# Field-limited thickness of a brominated layer on n+ polysilicon

A brominated layer of thickness $X$ covers n+ polysilicon. Bromide ions enter it with the help of an electric field and make it thicker, while removal at its outer surface makes it thinner. Under the premises below, the thickness settles at

$$X_*=\frac{X_1}{\ln(w/u)},\qquad X_1=\frac{qaV}{kT},\qquad w>u .$$

Here $w$ is the removal speed, $u$ is the growth speed that the injection law gives at zero field, $V$ is the potential difference across the layer, and $a$ is the half-jump distance of the ion. Two routes lead to this result: a rate balance and a probability distribution. At each stop marked **Predict**, write down your answer before reading on.

## 1. The injection law

Let $x$ run inward from the outer surface at $x=0$ to the silicon at $x=X$. Electrons pass from the silicon to bromine species at the outer surface, so the silicon side is positive. The model holds the potential difference $V>0$ fixed and places all of it across the layer. With no space charge inside the layer, the potential is $Vx/X$.

A bromide ion has charge $-q$, with $q=e>0$. Its electrostatic energy is therefore $-qVx/X$, and the field pulls it inward. To enter the layer, it jumps from a site at $x=0$ over a saddle at $x=a$ to a site at $x=2a$. The saddle has energy $W$ at zero field, and the field leaves its position unchanged.

**Predict.** By how much does the field lower the barrier, and what happens to this amount when the layer doubles in thickness?

The electrostatic energy at the saddle is $-qaV/X$, so the barrier becomes $W-qaV/X$. Doubling $X$ at fixed $V$ halves the lowering.

Let $N_s$ be the number of ions per area ready to jump, $\nu$ their attempt frequency, and $\Omega$ the layer volume added per injected ion. Injection is the slow step, and every injected ion goes on to react. The Boltzmann factor for the barrier gives the growth speed

$$g(X)=N_s\Omega\nu\exp\!\left[-\frac{W-qaV/X}{kT}\right]=u\,e^{X_1/X},\qquad u=N_s\Omega\nu\,e^{-W/kT}.$$

Return jumps are left out here; section 5 derives their effect. The speeds $u$ and $w$ are both measured as layer thickness per time, and both are independent of $X$ and $V$.

## 2. First route: balance of speeds

### Set up the balance

The thickness obeys

$$\frac{dX}{dt}=F(X)=u\,e^{X_1/X}-w .$$

**Predict.** How many steady thicknesses can this equation have? Look at the slope of $F$ and at its two limits.

The slope is

$$F'(X)=-\frac{uX_1}{X^2}\,e^{X_1/X}<0 ,$$

so $F$ falls throughout $X>0$. It tends to $+\infty$ as $X\to0$ and to $u-w$ as $X\to\infty$. For $w>u$ the second limit is negative, and $F$ has one zero. For $w\le u$, the inequality $e^{X_1/X}>1$ gives $F>0$ at every finite thickness, and the layer has no steady state.

### Solve for the thickness

Set $F(X_*)=0$ and divide by $u$:

$$e^{X_1/X_*}=\frac{w}{u}.$$

Taking the logarithm gives

$$\frac{X_1}{X_*}=\ln\frac{w}{u}\equiv L,\qquad X_*=\frac{X_1}{L}.$$

### Show that the layer goes there

**Predict.** If the layer starts too thick, which of the two speeds is larger?

A thicker layer has a weaker field, so growth is slower than removal and the layer thins. A layer that starts too thin grows. In one formula,

$$\frac{d}{dt}(X-X_*)^2=2(X-X_*)F(X)<0\qquad(X\ne X_*).$$

The thickness moves steadily toward $X_*$. It cannot stop elsewhere, because $F$ has no other zero. Every positive starting thickness therefore leads to $X_*$.

Close to $X_*$, put $X=X_*+\eta$ and keep the term linear in $\eta$. Since $u\,e^{X_1/X_*}=w$,

$$\frac{d\eta}{dt}=F'(X_*)\,\eta=-\frac{wX_1}{X_*^2}\,\eta=-\frac{wL^2}{X_1}\,\eta .$$

Small deviations decay with the time constant $\tau=X_1/(wL^2)$.

## 3. Second route: a distribution of thicknesses

This route starts from single random events and uses no differential equation for $X$. It asks which thicknesses are probable after the process has become stationary.

### Turn speeds into event rates

Take a patch of area $A$ with laterally uniform thickness. One injected ion thickens the patch by $\delta=\Omega/A$. Write $X=n\delta$ with $n=1,2,3,\dots$

The patch holds $N_sA$ ions ready to jump. By the injection law, the rate of steps $n\to n+1$ is

$$\frac{u}{\delta}\,e^{X_1/(n\delta)} .$$

Let removal also act in steps of $\delta$, at the rate $w/\delta$ for $n\ge2$. It is switched off at $n=1$, so that the patch keeps at least one unit. All events are independent of the past once $n$ is given.

**Predict.** In the stationary state, what is the net flow of probability between $n$ and $n+1$?

It is zero. No probability enters below $n=1$, and stationarity makes the net flow the same across every link of the chain. With $P_n$ the stationary probability,

$$w\,P_{n+1}=u\,e^{X_1/(n\delta)}\,P_n,$$

$$\frac{P_{n+1}}{P_n}=\exp\!\left(\frac{X_1}{n\delta}-L\right).$$

Multiplying these ratios gives the whole distribution:

$$P_n=P_1\left(\frac{u}{w}\right)^{n-1}\exp\!\left(\frac{X_1}{\delta}\sum_{k=1}^{n-1}\frac1k\right).$$

The ratio of neighbours tends to $u/w<1$ for large $n$. The sum of the $P_n$ therefore converges, and $P_1$ can be chosen to make it one.

### Find the peak

**Predict.** Up to which thickness do the probabilities rise?

The ratio exceeds one when $X_1/(n\delta)>L$, that is, when $n\delta<X_1/L$. It is below one when $n\delta>X_1/L$. For $\delta<X_1/L$, the distribution rises to a peak and then falls. Its first maximum, at $n_p$, satisfies

$$\frac{X_1}{L}\le n_p\delta<\frac{X_1}{L}+\delta .$$

### Make the patch large

A peak gives the most probable thickness. To show that the thickness itself becomes sharp, let $A\to\infty$, hence $\delta\to0$. Write $X_*=X_1/L$ and choose any $\varepsilon$ with $0<\varepsilon<X_*$.

Beyond $X_*+\varepsilon/2$, each step up multiplies the probability by at most

$$r=\exp\!\left(\frac{X_1}{X_*+\varepsilon/2}-L\right)<1 .$$

Between $X_*+\varepsilon/2$ and $X_*+\varepsilon$ there are more than $\varepsilon/(2\delta)-1$ such steps. Since no single probability exceeds one, a geometric series bounds the tail:

$$\mathrm{Prob}(X>X_*+\varepsilon)\le\frac{r^{\,\varepsilon/(2\delta)-1}}{1-r}\;\to\;0 .$$

**Predict.** What replaces $r$ on the thin side?

There each step down multiplies the probability by at most

$$s=\exp\!\left(L-\frac{X_1}{X_*-\varepsilon/2}\right)<1 ,$$

and the same counting gives the same bound with $s$ in place of $r$. Both tails vanish as $\delta\to0$. The stationary thickness of a large patch therefore converges in probability to

$$X_*=\frac{X_1}{\ln(w/u)} .$$

## 4. Numbers and trends

Take $V=$ 0.6 V and $T=$ 400 K. The model also uses an assumed half-jump distance $a=$ 0.25 nm, an assumed zero-field growth speed $u=$ 0.001 nm/s, and an assumed removal speed $w=$ 0.1 nm/s. All thicknesses below belong to this model.

- The field length is $X_1=$ 4.35 nm.
- The logarithm is $L=$ 4.61.
- The steady thickness is $X_*=$ 0.945 nm.
- The time constant is $\tau=$ 2.05 s.

The ratio $X_*/X_1$ is 0.217, and the full jump $2a$ fits inside the layer.

For the second route, assume a finite patch with $X_1/\delta=$ 500. The mean of its distribution is 0.951 nm, which is 1.007 times $X_*$.

**Predict.** Which changes the layer more: doubling $V$, or raising $w$ tenfold?

| Change from the starting case | Steady thickness (nm) |
|---|---|
| none | 0.945 |
| $V$ doubled | 1.89 |
| $w$ raised tenfold | 0.630 |

Doubling $V$ doubles the thickness, because $X_*$ is proportional to $V$ at fixed $T$, $u$ and $w$. The removal speed enters through the inverse of a logarithm:

$$\frac{\partial\ln X_*}{\partial\ln V}=1,\qquad \frac{\partial\ln X_*}{\partial\ln w}=-\frac1L=-\frac{X_*}{X_1}.$$

When $X_*\ll X_1$, a small relative change in $w$ thus causes a much smaller relative change in thickness.

### The Fermi level

Let $E_F$ be the Fermi level of the silicon and $E_A$ the bromine acceptor level at the outer surface, both on a common energy scale before charge transfer. The potential $V$ lowers electron energies in the silicon by $eV$ relative to the outer surface. Electronic equilibrium then requires $E_F-eV=E_A$, so

$$V=\frac{E_F-E_A}{e},\qquad X_*=\frac{a\,(E_F-E_A)}{kT\,\ln(w/u)}\quad(q=e).$$

**Predict.** Does a higher Fermi level give a thicker or a thinner layer?

It gives a thicker one. With $E_A$, $u$ and $w$ fixed, raising $E_F$ by 0.1 eV adds 0.157 nm.

## 5. What each route assumes

**Both routes** assume:

- a fixed $V$ that drops entirely across the layer, with a uniform field;
- injection over one barrier as the slow step, with a saddle fixed at distance $a$;
- values of $u$ and $w$ that do not depend on $X$ or $V$, with $w>u$;
- no return jumps.

**The first route** also assumes that thickness is a continuous variable with a definite rate of change. In return, it gives the approach to the steady state and its time constant.

**The second route** also assumes independent random events, equal steps $\delta$ for growth and removal, a laterally uniform patch, and a smallest thickness of one step. It reaches a sharp thickness in the limit of a large patch. In return, it gives the distribution for a finite patch.

### The effect of return jumps

Now allow return jumps from sites with the same occupation and attempt frequency as the starting sites, and with zero-field barrier $W$.

**Predict.** What barrier does a returning ion meet?

It moves against the field from $x=2a$ to the saddle at $x=a$, so its barrier is $W+qaV/X$. The net growth speed becomes

$$u\left(e^{X_1/X}-e^{-X_1/X}\right)=2u\sinh\frac{X_1}{X}.$$

Setting this equal to $w$ gives

$$X_r=\frac{X_1}{\operatorname{arsinh}(w/2u)} .$$

Write $z=w/u=e^{X_1/X_*}$. Since $\operatorname{arsinh}(z/2)=\ln\!\left(z/2+\sqrt{z^2/4+1}\right)$ and $z/2<\sqrt{z^2/4+1}<z/2+1/z$,

$$0<\operatorname{arsinh}\frac z2-\ln z<\ln\!\left(1+\frac1{z^2}\right)<\frac1{z^2}.$$

The relative difference between $X_r$ and $X_*$ is therefore below $1/(z^2\ln z)$. It vanishes as $X_*/X_1\to0$, because then $z\to\infty$. In the numerical model this bound is 2.2 × 10⁻⁵.

The steady thickness without return jumps, $X_*$, is compared with the thickness that includes them, $X_r$, as the removal speed $w$ varies at fixed $V=$ 0.6 V, $T=$ 400 K, $a=$ 0.25 nm and $u=$ 0.001 nm/s. The curves merge at fast removal. As $w$ comes down toward $u$, they separate, and leaving out return jumps makes the layer too thick.

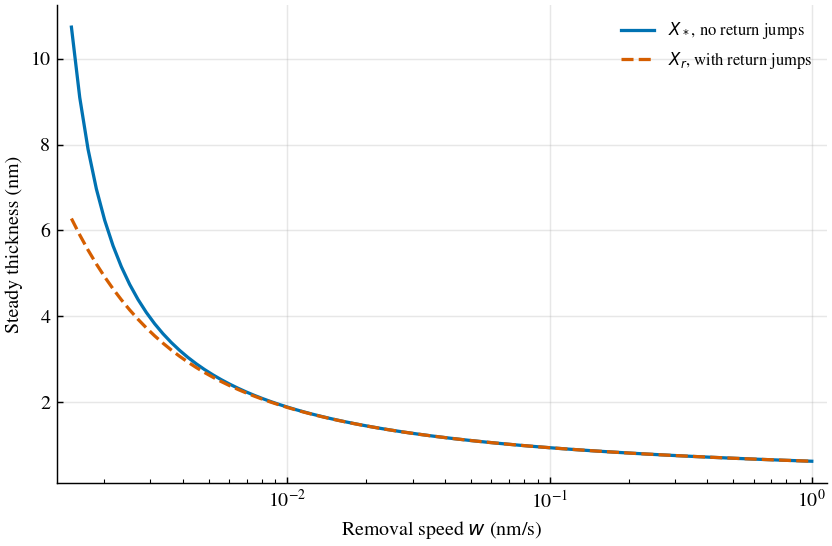

## 6. Check yourself

Two exercise readings at the same $V$ and $T$ give a layer of 0.9 nm at one removal speed and 0.6 nm at ten times that speed. Find $X_1$ and $a$ for $V=$ 0.6 V and $T=$ 400 K.

**Predict.** Which plot of the readings is a straight line?

The result can be written as

$$\frac1X=\frac{\ln w-\ln u}{X_1},$$

so $1/X$ is linear in $\ln w$ with slope $1/X_1$. Subtracting the two readings removes the unknown $u$:

$$X_1=\frac{\ln 10}{1/X_b-1/X_a},\qquad a=\frac{kT}{qV}\,X_1 ,$$

where $X_a$ is the first reading and $X_b$ the second. The answers are $X_1=$ 4.14 nm and $a=$ 0.238 nm.